# Relaxation energy of film X

Hi Mariana,

For film X, use $E_R \approx 0.05$ eV. This is the energy the lattice gains by relaxing around an oxygen vacancy that holds one electron. The number comes from where the temperature curves cross in a simple model of vacancies in HfO₂. Its energies are round values, not calculated HfO₂ levels. Follow the right-hand crossing from panel (b) to panel (c).

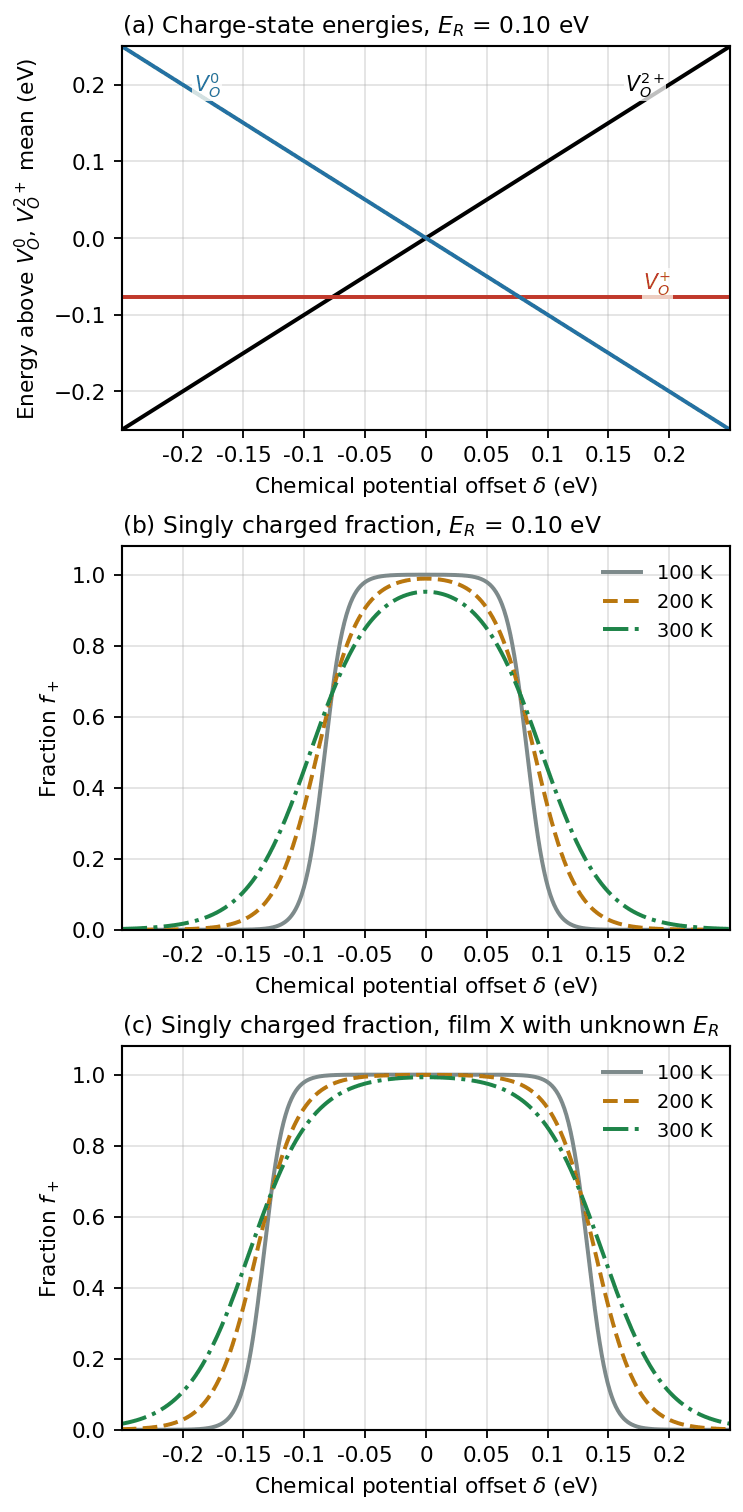

It moves outward by one grid interval, and $E_R$ is smaller than in (b) by that same amount.

Panel (a) shows why. The crossing in (b) sits directly below the point where the red and blue lines meet. There $V_O^{+}$ and $V_O^{0}$ cost the same energy, so temperature favours neither. Only the count of states matters: two spin directions for $V_O^{+}$, one state for $V_O^{0}$. That fixes the height of the crossing, which you can check on the $f_+$ axis.

With zero, one and two electrons, relaxation gains 0, $E_R$ and $4E_R$. The mean of the outer two is $2E_R$, so a smaller $E_R$ lowers the red line by the same amount and pushes the crossing outward.

This assumes that both films share the same electronic parameters; a change there could also shift the crossing.

Best,
Tomasi